## Question

**Is the density-fitting error still quadratic if I fit with a short-range kernel?**

For the Coulomb integrals in my GW and RPA calculations I use the resolution of the identity with auxiliary functions $\chi_P$,

$$(ij|kl)\approx\sum_{PQ}(ij|P)\,[V^{-1}]_{PQ}\,(Q|kl),\qquad V_{PQ}=(P|Q).$$

I have read that the error of this formula is quadratic in the errors of the fitted pair densities. I would like to determine the fit coefficients with the kernel $\operatorname{erfc}(\omega r)/r$ in place of $1/r$, and keep $1/r$ for the integral between the fitted densities.

If the range $1/\omega$ is much larger than my atom, do I keep the quadratic error? If not, which step of the proof breaks, and what is the leading new term? I would like to see its size in a case small enough to check, say the 1s density of Li⁺ fitted by two Gaussians.

## Answer

The proof assumes that **the kernel used for the fit is the kernel of the integral being approximated**. With your kernel the error acquires a term of first order in $\omega$, proportional to the charge that the Coulomb fit misses. In the Li⁺ model below, that term equals the whole quadratic error when the range $1/\omega$ is still 48 times the root-mean-square radius of the density.

### Conventions

I use Hartree atomic units: lengths are in bohr, and energies are in hartree unless meV is written. An error means the true value minus the approximate one.

Orbitals and auxiliary functions are real. A single label $a$ stands for an orbital pair $ij$, with pair density $\rho_a=\phi_i\phi_j$. The auxiliary functions are finite in number and linearly independent, and the same set serves for all pairs. Each pair density and auxiliary function $f$ is square integrable and has finite $\int(1+r^2)|f|\,d^3r$.

For a kernel $w$, define

$$(f|w|g)=\iint f(\mathbf r)\,w(|\mathbf r-\mathbf r'|)\,g(\mathbf r')\,d^3r\,d^3r'=\int\frac{d^3k}{(2\pi)^3}\,\hat f^*\,\hat w\,\hat g,\tag{1}$$

where $\hat f(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}f(\mathbf r)\,d^3r$. Without a kernel symbol, $(f|g)$ means the Coulomb kernel $1/r$, whose transform is $4\pi/k^2$. A kernel with $\hat w>0$ makes (1) a scalar product, and I call it a metric. Its matrix $W_{PQ}=(\chi_P|w|\chi_Q)$ is then positive definite and can be inverted. The Coulomb kernel is a metric, with matrix $V$.

### Where the assumption enters

Take any coefficients $c_{aP}$, collected in a column $\mathbf c_a$, and define the fitted density and the residual by

$$\tilde\rho_a=\sum_P c_{aP}\,\chi_P,\qquad d_a=\rho_a-\tilde\rho_a.$$

Your estimate of $(\rho_a|\rho_b)$ is $(\tilde\rho_a|\tilde\rho_b)=\mathbf c_a^TV\mathbf c_b$, which I call the plain estimate. Inserting $\rho=\tilde\rho+d$ on both sides of the true integral gives its error:

$$\Delta_{ab}=(\rho_a|\rho_b)-(\tilde\rho_a|\tilde\rho_b)=(d_a|d_b)+(d_a|\tilde\rho_b)+(\tilde\rho_a|d_b).\tag{2}$$

Nothing has been assumed about the coefficients so far. The first term on the right contains two residuals, and each of the other two contains one.

Now choose the coefficients by minimising $(d_a|w|d_a)$. Setting the derivative with respect to each $c_{aP}$ to zero gives

$$(\chi_P|w|d_a)=0\quad\text{for every }P.\tag{3}$$

The residual is thus orthogonal to the auxiliary functions in the metric $w$. The last two terms of (2), however, are Coulomb scalar products of a residual with a combination of auxiliary functions. **Using (3) to remove them is the step that needs $w=1/r$.**

Make that assumption, and mark the resulting fit with a superscript 0. With $v_{aP}=(\chi_P|\rho_a)$, condition (3) reads

$$V\mathbf c_a^0=\mathbf v_a.$$

The plain estimate becomes $\mathbf v_a^TV^{-1}\mathbf v_b$, which is the formula in your question, and (2) reduces to

$$D_{ab}\equiv(\rho_a|\rho_b)-\mathbf v_a^TV^{-1}\mathbf v_b=(d_a^0|d_b^0).\tag{4}$$

This is bilinear in the residuals. Being a matrix of scalar products, it has $D_{aa}\ge0$, and the Cauchy–Schwarz inequality gives $|D_{ab}|\le\sqrt{D_{aa}D_{bb}}$. The Coulomb fit therefore cannot overestimate a diagonal integral $(ij|ij)$. Both the quadratic size and this sign came from the same cancellation in (2).

### Dropping the assumption

Let $w$ be any metric, and write it as $w=1/r-u$. Measure the new coefficients from the Coulomb ones:

$$\mathbf c_a=\mathbf c_a^0+\delta\mathbf c_a,\qquad d_a=d_a^0-\sum_P\delta c_{aP}\,\chi_P.$$

Condition (3) becomes $\sum_QW_{PQ}\,\delta c_{aQ}=(\chi_P|w|d_a^0)$. The Coulomb part of the right-hand side vanishes, because $(\chi_P|d_a^0)=0$. What remains is

$$\delta\mathbf c_a=-W^{-1}\mathbf y_a,\qquad y_{aP}=(\chi_P|u|d_a^0).\tag{5}$$

The coefficients change because the removed part of the kernel couples the old residual to the auxiliary functions. The change is linear in that residual.

Expand $\mathbf c_a^TV\mathbf c_b$ and use $V\mathbf c^0=\mathbf v$. The error of the plain estimate is then

$$\Delta_{ab}=D_{ab}-\mathbf v_a^T\delta\mathbf c_b-\delta\mathbf c_a^T\mathbf v_b-\delta\mathbf c_a^TV\delta\mathbf c_b.\tag{6}$$

No expansion in $u$ has been made in (5) or (6).

To give "linear" and "quadratic" a definite meaning, take one pair, drop its label, and consider the family of densities

$$\rho_\eta=\tilde\rho^0+\eta\,d^0.$$

The actual density has $\eta=1$, and at $\eta=0$ the density lies in the auxiliary space. Since $d^0$ is Coulomb-orthogonal to that space, $\mathbf v$ and $\mathbf c^0$ do not depend on $\eta$. The Coulomb residual is $\eta d^0$, so the Coulomb-fit error is $\eta^2D$. By (5) the change of coefficients is $\eta\,\delta\mathbf c$, and (6) becomes

$$\Delta(\eta)=-2\eta\,\mathbf v^T\delta\mathbf c+\eta^2\left(D-\delta\mathbf c^TV\delta\mathbf c\right).\tag{7}$$

Unless $\mathbf v^T\delta\mathbf c$ happens to vanish, the linear term dominates as $\eta\to0$, however small the change of kernel. It also changes sign with $\eta$, so the diagonal error is no longer bound to be non-negative.

### The robust form

The two unwanted terms in (2) can be computed and added to the estimate. This gives Dunlap's robust form,

$$(\rho_a|\rho_b)\approx(\tilde\rho_a|\rho_b)+(\rho_a|\tilde\rho_b)-(\tilde\rho_a|\tilde\rho_b)=\mathbf c_a^T\mathbf v_b+\mathbf v_a^T\mathbf c_b-\mathbf c_a^TV\mathbf c_b.$$

By (2), its error is $(d_a|d_b)$ for any coefficients. The two parts of $d_a$, namely $d_a^0$ and the combination of auxiliary functions, are Coulomb-orthogonal, so

$$\Delta^{\rm rob}_{ab}=(d_a|d_b)=D_{ab}+\delta\mathbf c_a^TV\delta\mathbf c_b.\tag{8}$$

Along the family $\rho_\eta$ this scales as $\eta^2$. On the diagonal it is at least $D_{aa}$, with equality when $\delta\mathbf c_a=0$. The robust form thus restores the quadratic error and its sign. It contains $\mathbf v_a$, so it requires the three-index integrals with the full kernel $1/r$.

### The first correction for your kernel

For $w=\operatorname{erfc}(\omega r)/r$ the removed part is $u=\operatorname{erf}(\omega r)/r$, and

$$\hat u=\frac{4\pi}{k^2}\,e^{-k^2/4\omega^2},\qquad \hat w=\frac{4\pi}{k^2}\left(1-e^{-k^2/4\omega^2}\right)>0.$$

So $w$ is a metric for every $\omega>0$. To expand at small $\omega$, write

$$u(r)=\kappa\int_0^1e^{-\omega^2r^2\tau^2}\,d\tau,\qquad \kappa=\frac{2\omega}{\sqrt\pi}.$$

The inequality $0\le1-e^{-z}\le z$ for $z\ge0$ gives

$$0\le\kappa-u(r)\le\tfrac13\,\kappa\,\omega^2r^2.$$

At distances well inside the range, your kernel is therefore $1/r$ minus the constant $\kappa$. A constant kernel couples two functions through their total charges, where "charge" means the integral of the function. With the finite second moments assumed above, the bound on $\kappa-u$ implies

$$(f|u|g)=\kappa\int f\,d^3r\int g\,d^3r+O(\omega^3).$$

Introduce the charges of the auxiliary functions, of the pair density, of its Coulomb fit and of the Coulomb residual:

$$n_P=\int\chi_P\,d^3r,\qquad N_a=\int\rho_a\,d^3r,\qquad M_a=\mathbf n^T\mathbf c_a^0,\qquad q_a=N_a-M_a.$$

The ingredients of (5) are then

$$\mathbf y_a=\kappa\,q_a\,\mathbf n+O(\omega^3),\qquad W=V-\kappa\,\mathbf n\mathbf n^T+O(\omega^3).$$

Define $s=\mathbf n^TV^{-1}\mathbf n$, which has the dimension of a length. Since $(V-\kappa\,\mathbf n\mathbf n^T)V^{-1}\mathbf n=(1-\kappa s)\,\mathbf n$, the solution of (5) is

$$\delta\mathbf c_a=-\frac{\kappa\,q_a}{1-\kappa s}\,V^{-1}\mathbf n+O(\omega^3).\tag{9}$$

Insert this in (6), use $\mathbf v_a^TV^{-1}\mathbf n=M_a$, and expand the denominator:

$$\Delta_{ab}=D_{ab}+\kappa\,(q_aM_b+M_aq_b)+\kappa^2s\,(q_aM_b+M_aq_b-q_aq_b)+O(\omega^3).\tag{10}$$

For a diagonal integral, with the pair label dropped, this reads

$$\boxed{\;\Delta=D+\frac{4\omega}{\sqrt\pi}\,qM+\frac{4\omega^2}{\pi}\,s\,q\,(2M-q)+O(\omega^3).\;}\tag{11}$$

The term $4\omega qM/\sqrt\pi$ is the first correction you asked for. The same substitution in (8) gives

$$\Delta^{\rm rob}=D+\frac{4\omega^2}{\pi}\,s\,q^2+O(\omega^3),\tag{12}$$

whose correction is of second order both in $\omega$ and in the missing charge.

For orthonormal orbitals $N_a=\delta_{ij}$. If both pairs in (10) have $i\ne j$, then $M=-q$ for each, and the term of order $\omega$ is $-2\kappa q_aq_b$, still a product of two residual charges. For the integral $(ii|ii)$ it is $2\kappa q(1-q)$, which contains a single power of $q$.

The Coulomb norm of a function does not bound its charge. A Gaussian of unit charge and exponent $\alpha$ has the self-integral $\sqrt{2\alpha/\pi}$, which tends to zero with $\alpha$. The charge $q$ must therefore be computed separately from $D$.

For $qM\ne0$, the first correction in (11) equals $D$ in magnitude at

$$\omega_*=\frac{\sqrt\pi\,D}{4\,|qM|}.\tag{13}$$

Two different conditions on $\omega$ now appear. The ratio of the second-order term to the first-order term is $\kappa s\,(1-q/2M)$, which compares the length $s$ with the range of the kernel. The ratio of the first-order term to $D$ has magnitude $\omega/\omega_*$, which depends on the quality of the fit. Along the family $\rho_\eta$, $D$ scales as $\eta^2$ and $q$ as $\eta$, while $M$ is fixed, so $\omega_*$ scales as $|\eta|$. The better the fit along this family, the longer the range you need to keep the new term below the old one.

### Li⁺ with two Gaussians

As a model of Li⁺, put two nonrelativistic electrons of opposite spin in the orbital $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ around a fixed point nucleus of charge $Z$ = 3. The pair density to be fitted has unit charge:

$$\rho=\phi^2=\frac{\zeta^3}{\pi}\,e^{-2\zeta r},\qquad \hat\rho=\left(1+\frac{k^2}{4\zeta^2}\right)^{-2}.$$

For spherical functions, (1) reduces to $(f|g)=(2/\pi)\int_0^\infty\hat f\hat g\,dk$. The true integral is therefore

$$J=(\rho|\rho)=\frac2\pi\int_0^\infty\left(1+\frac{k^2}{4\zeta^2}\right)^{-4}dk=\frac58\,\zeta.$$

The kinetic energy of the two electrons is $\zeta^2$ and their attraction to the nucleus is $-2Z\zeta$. The total energy $\zeta^2-2Z\zeta+J$ has its minimum at $\zeta=Z-5/16$, which is 2.6875 bohr⁻¹. This gives $J$ = 1.6797 hartree and a root-mean-square radius $\sqrt3/\zeta$ of 0.644 bohr. I hold the orbital fixed from here on, so an error in $J$ is also the error in the model's total energy.

Take two auxiliary Gaussians of unit charge, centred on the nucleus:

$$\chi_P=\left(\frac{\alpha_P}{\pi}\right)^{3/2}e^{-\alpha_Pr^2},\qquad \hat\chi_P=e^{-k^2/4\alpha_P},\qquad \mathbf n=(1,1)^T.$$

Their exponents are assumed parameters, $\alpha_1$ = 3 bohr⁻² and $\alpha_2$ = 15 bohr⁻². All numbers below belong to this model orbital and this auxiliary set.

The two-index integrals are Gaussian integrals over $k$:

$$V_{PQ}=\frac{2}{\sqrt\pi}\left(\frac1{\alpha_P}+\frac1{\alpha_Q}\right)^{-1/2},\qquad W_{PQ}=V_{PQ}-\frac{2}{\sqrt\pi}\left(\frac1{\alpha_P}+\frac1{\alpha_Q}+\frac1{\omega^2}\right)^{-1/2}.$$

The potential of $\chi_P$ is $\operatorname{erf}(\sqrt{\alpha_P}\,r)/r$, so $v_P=4\zeta^3\int_0^\infty r\,e^{-2\zeta r}\operatorname{erf}(\sqrt{\alpha_P}\,r)\,dr$. To evaluate it, start from

$$\int_0^\infty e^{-\lambda r}\operatorname{erf}(\sqrt\alpha\,r)\,dr=\frac1\lambda\,e^{\lambda^2/4\alpha}\operatorname{erfc}\!\left(\frac{\lambda}{2\sqrt\alpha}\right),$$

differentiate with respect to $\lambda$ and set $\lambda=2\zeta$. With $x_P=\zeta/\sqrt{\alpha_P}$, the result is

$$v_P=\zeta\left[(1-2x_P^2)\,e^{x_P^2}\operatorname{erfc}x_P+\frac{2x_P}{\sqrt\pi}\right].$$

Solving $V\mathbf c^0=\mathbf v$ gives the quantities that enter (11):

| Quantity | Value |
|---|---|
| Coefficient $c_1^0$ | 0.7032 |
| Coefficient $c_2^0$ | 0.2920 |
| Fitted charge $M$ | 0.9951 |
| Missing charge $q$ | 0.00486 |
| Length $s$ | 0.831 bohr |
| Coulomb-fit error $D$ | 9.65 meV |

The Coulomb fit misses 0.49 percent of the charge, but its error in $J$ is 0.021 percent. Since $q$ and $M$ are positive, the first correction is positive and adds to the underestimate of $J$. Its size is 297 meV times the value of $\omega$ in bohr⁻¹.

Equation (13) gives $\omega_*$ = 0.0325 bohr⁻¹, which is a range of 30.8 bohr.

### Comparison with the unexpanded error

To evaluate (5), (6) and (8) at finite $\omega$, one more integral is needed:

$$y_P=\frac2\pi\int_0^\infty\hat\chi_P\,\hat d^{\,0}\,e^{-k^2/4\omega^2}\,dk,\qquad \hat d^{\,0}=\hat\rho-c_1^0\hat\chi_1-c_2^0\hat\chi_2.$$

The table lists the change of the error from its Coulomb value $D$, in meV. The second and third columns come from the series (11), and the last two from the unexpanded expressions (6) and (8).

| $\omega$ (bohr⁻¹) | $\Delta-D$, first order | $\Delta-D$, through second order | $\Delta-D$, full | $\Delta^{\rm rob}-D$, full |
|---|---|---|---|---|
| 0.01 | 2.97 | 3.00 | 3.00 | 6.93 × 10⁻⁵ |
| 0.0325 ($\omega_*$) | 9.65 | 9.94 | 9.92 | 7.59 × 10⁻⁴ |
| 0.1 | 29.7 | 32.5 | 32.0 | 0.00786 |
| 1 | 297 | 575 | 119 | 0.122 |

The first-order term falls short of the full change by 0.91 percent at $\omega$ = 0.01 bohr⁻¹ and by 7.0 percent at $\omega$ = 0.1 bohr⁻¹. At $\omega$ = 1 bohr⁻¹, where $\kappa s$ = 0.94, it overshoots by a factor of 2.5, and the unexpanded form (6) is needed.

At $\omega_*$ the full error of the plain estimate is 2.03 times $D$. At $\omega$ = 0.1 bohr⁻¹ it is 4.31 times $D$, although the range is 16 times the radius of the density. The same coefficients, used in the robust form, give an error that exceeds $D$ by 0.082 percent. By (8), that is also the increase in the Coulomb self-integral of the residual. The growth of the plain error thus comes almost entirely from the two cross terms of (2).

### The short-range end: the overlap metric

As $\omega\to\infty$, the function $\omega^2\hat w/\pi$ tends to 1 from below. Multiplying a metric by a positive constant leaves (3) unchanged. By dominated convergence, the coefficients therefore tend to those of the overlap metric, whose kernel is a delta function.

These solve $S\mathbf c=\mathbf t$, with

$$S_{PQ}=\int\chi_P\chi_Q\,d^3r=\left[\pi\left(\frac1{\alpha_P}+\frac1{\alpha_Q}\right)\right]^{-3/2},\qquad t_P=\int\chi_P\,\rho\,d^3r.$$

Comparing the Fourier integrals for $t_P$ and $v_P$ shows that $t_P=-\pi^{-1}\,\partial v_P/\partial(1/\alpha_P)$, so

$$t_P=\frac{\zeta^3}{\pi}\left[(1+2x_P^2)\,e^{x_P^2}\operatorname{erfc}x_P-\frac{2x_P}{\sqrt\pi}\right].$$

The coefficients are $c_1$ = 0.7144 and $c_2$ = 0.2882. In (6), the linear term $-2\mathbf v^T\delta\mathbf c$ is −469 meV, and the quadratic quantity $\delta\mathbf c^TV\delta\mathbf c$ is 1.83 meV. The plain error is then −461 meV, which is 48 times $D$ in magnitude. It is negative: the plain estimate now lies above $J$, which (4) forbids for the Coulomb fit. The robust error with the same coefficients is 11.5 meV.

Shrinking the residual to $\eta$ = 0.1 separates the two powers in (7):

| Error in meV | $\eta=1$ | $\eta$ = 0.1 |
|---|---|---|
| Coulomb metric | 9.65 | 0.0965 |
| Overlap metric, plain | −461 | −46.8 |
| Overlap metric, robust | 11.5 | 0.115 |

The first and third rows fall by a factor of a hundred, and the second by about ten.

The residual scale $\eta$ runs over three decades in the figure, which shows the magnitudes of these three errors and of the plain error (7) at $\omega$ = 0.01 and 0.1 bohr⁻¹, all with the same two Gaussians. On the logarithmic axes the Coulomb and robust errors have slope 2, while every plain error with a changed kernel tends to slope 1 as the residual shrinks. Even at $\omega$ = 0.01 bohr⁻¹, the linear term of (7) exceeds the quadratic one below $\eta$ = 0.31.

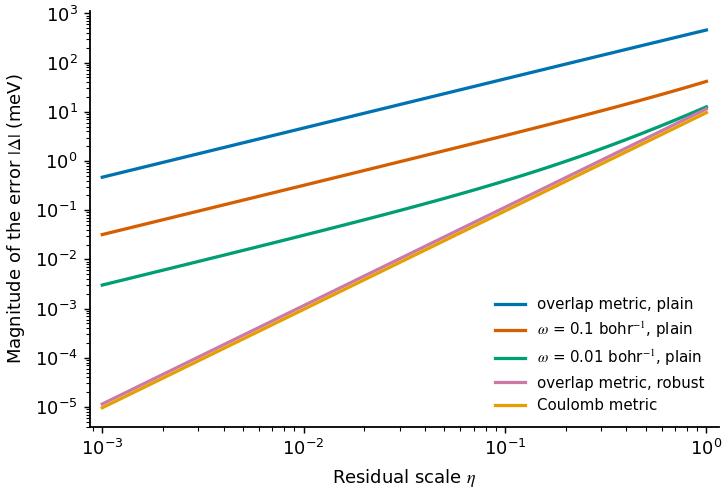

In this model the plain error is positive at small $\omega$, negative in the overlap limit, and continuous in between. It therefore passes through zero at some finite $\omega$. That zero is a cancellation between the cross terms and the quadratic term of (2): by (8), the residual there still has $(d|d)\ge D>0$.